Package resistance against cooling coefficient: limits and scaling

Problem

A moulded ball grid array (BGA) is cooled through its top face alone.
(a) Find the junction-to-ambient resistance R_JA as a function of the cooling coefficient h.
(b) Derive the regimes of small and large h and locate the crossovers.
(c) Reduce a layered model of the package to dimensionless groups.
(d) Derive the limits of the remaining groups.
(e) Evaluate the results for the model.

Premises

Conduction is steady in a bounded, connected body whose conductivity k is positive and independent of temperature. The top face Γ, of area A, loses the heat flux hθ, where θ is the temperature rise above ambient and h > 0 is uniform. All other faces, including the ball side, are adiabatic. The power P has the density Pf, with ∫f dV = 1 and f independent of h. With u = θ/P, the resistance is the source-weighted mean R_JA = ∫f u dV.

(a) Spectral formula

Let ∂_ν denote the outward normal derivative. The field u obeys −∇·(k∇u) = f, with k∂_νu + hu = 0 on Γ. Let u_∞ solve the same equation with u_∞ = 0 on Γ. It defines the resistance R_inf = ∫f u_∞ dV, taken to be finite, and the outgoing flux per unit power, j = −k∂_νu_∞.

The Steklov modes φ_n obey ∇·(k∇φ_n) = 0 in the body and k∂_νφ_n = s_nφ_n on Γ, with no flux elsewhere. By the spectral theorem they can be chosen orthonormal and complete on Γ. Green's first identity gives s_n = ∫k|∇φ_n|² dV. Hence the constant mode φ_0 = 1/√A has s_0 = 0, and all other eigenvalues are positive. Green's second identity, applied to u_∞ and φ_n, gives

b_n ≡ ∫f φ_n dV = ∫_Γ j φ_n dA, with b_0² = 1/A.

The difference u − u_∞ is source-free and satisfies (k∂_ν + h)(u − u_∞) = j on Γ. Its coefficient in mode n is therefore b_n/(h + s_n). Weighting with f yields

R_JA(h) = R_inf + 1/(hA) + D(h), D(h) = Σ b_n²/(h + s_n), (1)

where Σ runs over n ≥ 1. The internal resistance R_int = R_JA − 1/(hA) has the slope

dR_int/dh = −Σ b_n²/(h + s_n)² ≤ 0.

Thus R_int never increases with h, and it decreases strictly if any b_n with n ≥ 1 is nonzero. A constant internal resistance is exact if and only if all these b_n vanish. By completeness, this means that j is uniform over Γ.

(b) Small and large h

Define the moments M_r = Σ b_n² s_n^r, assumed finite where used. Put Δ = M₋₁, taken to be positive, and R_0 = R_inf + Δ. As h rises from zero to infinity, R_int falls from R_0 to R_inf.

Weak cooling. The identity 1/(h + s) = 1/s − h/s² + h²/[s²(h + s)] gives

R_JA = 1/(hA) + R_0 − hM₋₂ + remainder,

with a remainder between 0 and h²M₋₃. The leading term contains the whole area A and no conductivity.

Strong cooling. The identity 1/(h + s) = 1/h − s/h² + s²/[h²(h + s)] gives

R_JA = R_inf + 1/(hA_eff) − M₁/h² + remainder,

with a remainder between 0 and M₂/h³. By Parseval's theorem,

1/A_eff = 1/A + M₀ = ∫_Γ j² dA.

The surface term now contains an effective area smaller than A, fixed by the flux pattern under an isothermal top.

Crossover of R_int. The weights b_n²/(s_nΔ) sum to 1, and D/Δ is the weighted mean of s/(h + s). This function is concave in s and convex in 1/s. Jensen's inequality, used once in each variable, gives

Δh_a/(h + h_a) ≤ D(h) ≤ Δh_b/(h + h_b), (2)

h_a = M₋₁/M₋₂, h_b = M₀/M₋₁.

So R_int passes the midpoint of its range at a coefficient between h_a and h_b. The gap between the two bounds is greatest at h = √(h_a h_b), where it equals

Δ(√h_b − √h_a)/(√h_b + √h_a). (3)

Either bound, inserted in (1), is a compact model with one pole whose error does not exceed (3). The constant with the smallest worst-case error over all h is R_inf + Δ/2, and that error is Δ/2.

Crossover between surface and interior. The ratio of internal to surface resistance, hAR_int, rises strictly with h because each h/(h + s_n) does. It passes through 1 once, at a coefficient between 1/(AR_0) and 1/(AR_inf).

(c) Layered model and dimensionless groups

The mould cap is a square slab of side L, thickness t and uniform conductivity k, so A = L². Die and substrate are represented by a sheet of zero thickness at z = 0. The sheet covers the whole footprint, has the uniform lateral conductance G (conductivity times thickness) and is adiabatic below. It adds the integral of G times the squared lateral gradient to s_n and leaves the argument of (a) unchanged. The power enters the sheet uniformly over a centred square of side a. The top face is z = t.

The seven quantities R_JA, h, k, G, L, t and a contain two independent dimensions, length and power per temperature. By Buckingham's theorem, kLR_JA is a function of four groups:

B = hL/k, τ = t/L, g = G/(kL), ρ = a/L.

Measure x and y from the package centre. Modes odd in x or y have b = 0. The even modes are proportional to cos(2πpx/L) cos(2πqy/L) Z(z), with integers p, q ≥ 0. Write

μ = 2π√(p² + q²), H = tanh μτ.

The heat balance of the source-free sheet, kZ′(0) = G(μ/L)²Z(0), selects

Z = cosh(μz/L) + gμ sinh(μz/L).

The eigenvalue is s = kZ′(t)/Z(t). Normalising the mode on Γ and averaging it over the source gives b:

sL/k = μ(H + gμ)/(1 + gμH), Ab² = W(1 − H²)/(1 + gμH)². (4)

Here W = w_p w_q, with w_0 = 1 and w_p = 2 sin²(πpρ)/(πpρ)² for p ≥ 1. For t > 0 the factor 1 − H² decays exponentially with μ, so all moments in (b) are finite. Let Σ′ denote the sum over all (p, q) except (0, 0). Parseval's theorem for the source gives Σ′W = 1/ρ² − 1.

With the top held at ambient, each Fourier component of the source sees the sheet and the cap in parallel, a conductance per area of (k/L)(gμ² + μ/H). The uniform component sees k/t. Hence

kLR_inf = τ + Σ′ WH/[μ(1 + gμH)]. (5)

Summing b²/s from (4), and adding the result to (5), gives

kLΔ = Σ′ WF(μ), F(μ) = (1 − H²)/[μ(H + gμ)(1 + gμH)], (6)

kLR_0 = τ + Σ′ W/[μ(H + gμ)]. (7)

If all lengths and G are multiplied by one factor at fixed k, then τ, g and ρ are unchanged. The resistances R_inf and Δ and the crossovers h_a and h_b are all divided by that factor.

(d) Limits of τ, g and ρ

Each limit is taken with the other groups fixed, and with g > 0 and 0 < ρ < 1 unless that group is the one varied.

Thin cap, τ → 0. Put S = Σ′W/μ² and X = μτ. Replacing H by X in (7) gives

kLR_0 = τ + S/(g + τ) + δ, (8)

δ = τ³ Σ′ W(X − H)/[X²(g + τ)(τH + gX)].

Since H ≤ X and X − H ≤ X²H/3,

0 ≤ δ ≤ (1/ρ² − 1)τ³/[3(g + τ)²].

The term S/(g + τ) contributes S/(G + kt) to R_0, so cap and sheet spread heat in parallel.

For R_inf, the thin cap acts as a conductance k/t per area, and the sheet obeys a fin equation with the decay length ℓ = √(Gt/k). Take t ≪ ℓ, with ℓ small against both a and L − a. At a distance ξ inside a straight source edge, matching value and slope to the decaying outer solution gives u_∞ = [t/(ka²)][1 − ½exp(−ξ/ℓ)]. Each of the four edges thus removes a strip of effective width ℓ/2, and

R_inf ≈ [t/(ka²)](1 − 2ℓ/a).

As τ → 0, R_inf vanishes while Δ tends to S/G.

Thick cap, τ → ∞. In exponential form,

F = 4/{μ[(1 + gμ)² exp(2μτ) − (1 − gμ)² exp(−2μτ)]}.

The modes (1, 0) and (0, 1) lead, and (1, 1) supplies the first correction:

kLΔ ≈ 4w_1 exp(−4πτ)(1 + C)/[π(1 + 2πg)²],

C = [w_1/(2√2)] [(1 + 2πg)/(1 + 2√2 πg)]² exp[−4π(√2 − 1)τ].

The exponential decay sets in at τ ≈ 1/(4π). Meanwhile kLR_inf approaches τ + Σ′W/[μ(1 + gμ)], so a constant internal resistance becomes exact in this limit.

Weak sheet, g → 0. Differentiating (7) and (5) at g = 0 gives

kL[R_0(g) − R_0(0)] ≈ −g Σ′W/H²,

kL[R_inf(g) − R_inf(0)] ≈ −g Σ′WH².

Since H < 1, the sheet lowers R_0 more than R_inf and so reduces Δ.

Strong sheet, g → ∞. Expanding the same sums in 1/g gives

kLR_0 ≈ τ + S/g − (1/g²) Σ′WH/μ³,

kLR_inf ≈ τ + S/g − (1/g²) Σ′W/(μ³H).

The first-order terms cancel in the difference. With 1/H − H = 2/sinh 2μτ,

kLΔ ≈ (2/g²) Σ′W/(μ³ sinh 2μτ).

The spreading resistance falls as 1/G, whereas its dependence on h falls as 1/G².

The denominators of (7) and (5) give two crossovers for the lowest excited mode, μ = 2π. The sheet takes over in R_0 at g_1 = tanh(2πτ)/(2π), and in R_inf at g_2 = 1/[2π tanh(2πτ)]. For a thin cap these conditions read G = kt and 2πℓ = L.

Small source, ρ → 0. Let N = 2 for modes with one index zero and N = 4 for modes with neither index zero. Expanding the sines gives W = N(1 − μ²ρ²/12 + …), so

kLΔ ≈ Σ′NF − (ρ²/12) Σ′Nμ²F.

Both sums converge, and Δ has a finite point-source limit. The correction equals the leading term at the crossover ρ_c = (12 Σ′NF/Σ′Nμ²F)^(1/2).

The terms of (5), in contrast, approach W/(gμ²) at large μ. Counted with the weights N, there are μ dμ/(2π) modes in an interval dμ, and W cuts the sum off at μ of order 1/ρ. To leading order, therefore, R_inf ≈ ln(1/ρ)/(2πG). The divergence lies entirely in the part that is independent of h.

Nearly full coverage, ρ → 1. For p ≥ 1, sin²(πpρ) = sin²[πp(1 − ρ)] gives w_p ≈ 2(1 − ρ)²/ρ² when πp(1 − ρ) ≪ 1. Modes with neither index zero are of fourth order in 1 − ρ. The two axes of the mode lattice give

kLΔ ≈ 4(1 − ρ)²[1 + 2(1 − ρ)] Σ_(p≥1) F(2πp).

At ρ = 1 all b_n with n ≥ 1 vanish, and R_JA = t/(kA) + 1/(hA) for every h.

(e) Numbers

Take the assumed model parameters L = 20 mm, a = 8 mm, t = 0.5 mm, k = 0.8 W/(m K) and G = 0.02 W/K. All results below belong to this model. The sums are taken over p, q ≤ 24.

The groups and their crossovers are:

τ = 0.0250, below the thick-cap crossover 1/(4π) = 0.0796;
g = 1.25, above both g_1 = 0.0248 and g_2 = 1.02;
ρ = 0.400, against ρ_c = 0.31.

Equations (5) to (7) give

R_inf = 3.92 K/W, Δ = 1.50 K/W, R_0 = 5.42 K/W.

The uniform component t/(kA) contributes 1.56 K/W to both R_inf and R_0. The thin-cap form (8) without δ gives R_0 = 5.42 K/W, and the omitted part is at most 0.0011 K/W.

The lowest excited eigenvalue is 905 W/(m² K), and its two modes carry 83 % of Δ. Under strong cooling the effective area is A_eff = 255 mm², against A = 400 mm².

The midpoint of R_int lies between h_a = 943 and h_b = 954 W/(m² K). Surface and internal resistance are equal at a coefficient between 462 and 638 W/(m² K).

In the table, E_0 = (Δ − D)/R_JA is the relative excess of the constant model R_0 + 1/(hA). Likewise E_inf = D/R_JA is the relative shortfall of R_inf + 1/(hA).

h in W/(m² K) | R_int in K/W | R_JA in K/W | E_0 in % | E_inf in %
10 | 5.40 | 255 | 0.0061 | 0.58
100 | 5.27 | 30.3 | 0.47 | 4.5
1000 | 4.65 | 7.15 | 11 | 10
10000 | 4.05 | 4.30 | 32 | 3.0
100000 | 3.93 | 3.96 | 37 | 0.36

Since Δ − D rises and R_JA falls with h, E_0 grows monotonically towards Δ/R_inf = 38 %. The shortfall E_inf vanishes at both ends, because R_JA diverges as h → 0 and D vanishes as h → ∞.

The internal resistance R_int is plotted against h for the model with τ = 0.0250, g = 1.25 and ρ = 0.400; the curve is the one-pole form R_inf + Δh_a/(h + h_a), and the points are the mode sums from the table. The curve follows the points from the plateau R_0 = 5.42 K/W under weak cooling to R_inf = 3.92 K/W under strong cooling. It passes the midpoint at h_a = 943 W/(m² K), and most of the fall lies within a decade of h on either side.

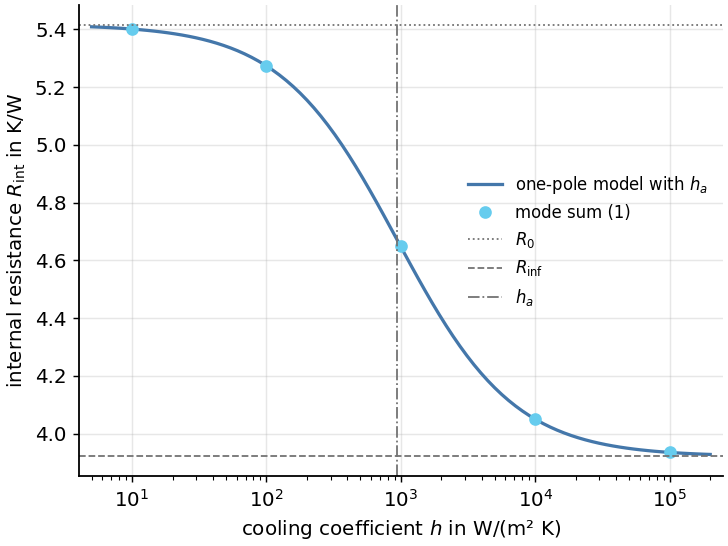

Over all h, the best constant internal resistance has a worst-case error of 0.75 K/W. By (3), either one-pole model from (2) errs by at most 0.0043 K/W.